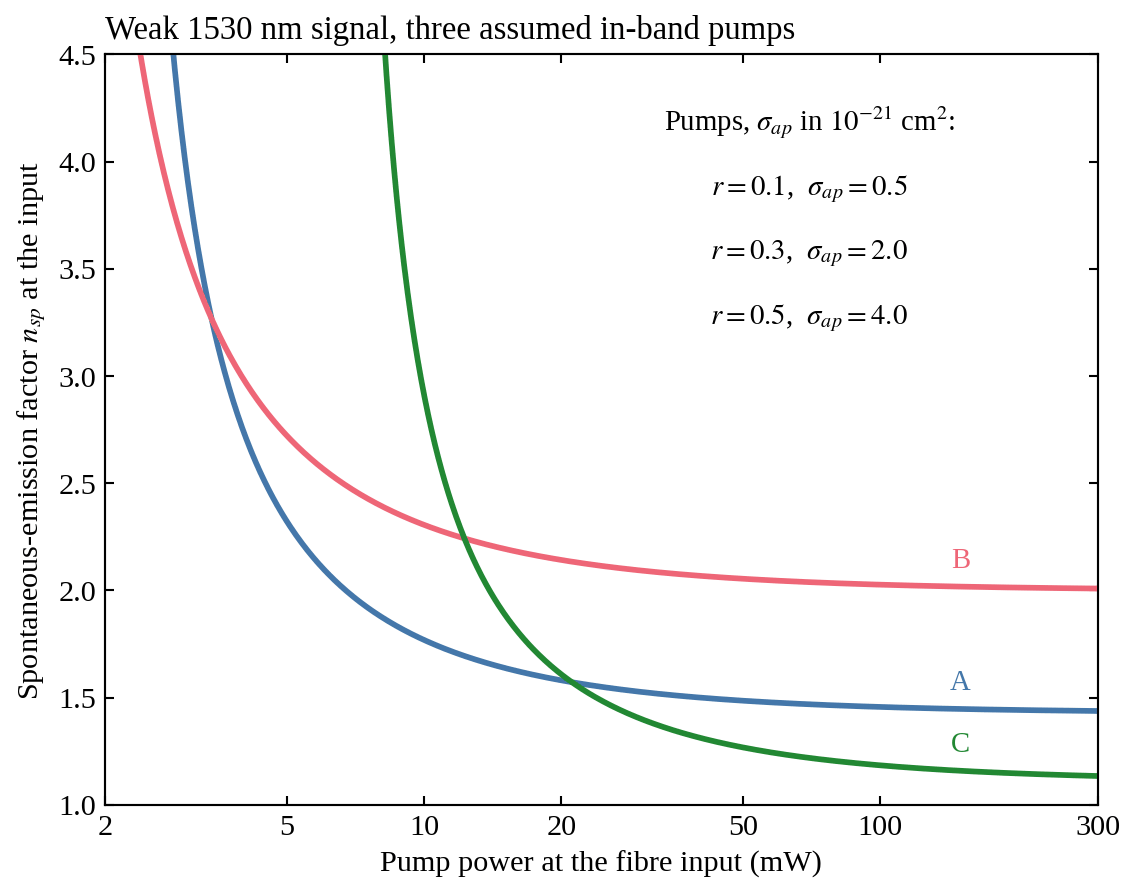

The curves are calculated for an erbium-doped fibre with assumed pump data. The factor $n_{sp}$ is signal emission divided by net gain, so lower means less noise. Read to the nearest 0.05:

| Curve | $n_{sp}$ at 10 mW | $n_{sp}$ at 20 mW | $2/n_{sp}(20)-1/n_{sp}(10)$ |
|:--|--:|--:|--:|
| A | 1.75 | 1.60 | 0.68 |
| B | 2.30 | 2.15 | 0.50 |
| C | 2.90 | 1.60 | 0.91 |

The last column tells you which pump belongs to which letter. Pump absorption must balance pump-stimulated emission plus spontaneous decay. For a weak signal with equal emission and absorption cross-sections, this gives

$$\frac{1}{n_{sp}}=(1-r)-\frac{c}{P},$$

where $r$ is the pump's emission-to-absorption ratio, $P$ its power and $c$ a constant that shrinks as the absorption cross-section $\sigma_{ap}$ grows. The combination in the last column cancels $c$ and leaves $1-r$. Match it to the list in the figure: C is the pump that absorbs most weakly, yet it ends lowest. At high power $\sigma_{ap}$ drops out and only $r$ counts.

What C costs is power. Its two readings give $c=20\,(1/1.60-1/2.90)\approx5.6$ mW. With $r=0.1$, gain at the input starts at $5.6/0.9\approx6.2$ mW, and $n_{sp}$ comes within 10% of its limit, $1/0.9\approx1.11$, at eleven times that power, about 70 mW. Check that point on the green curve.

**Choosing a pump for low input noise**

- **70 mW available:** take C. Much more power can gain you at most that last 10%.
- **10 mW available:** take A.
- **Only a few milliwatts:** find where blue and salmon cross. B is the choice to the left of that power, A just to the right.

This ranks noise at the fibre input, which largely sets the output noise when gain is high. It doesn't rank total gain.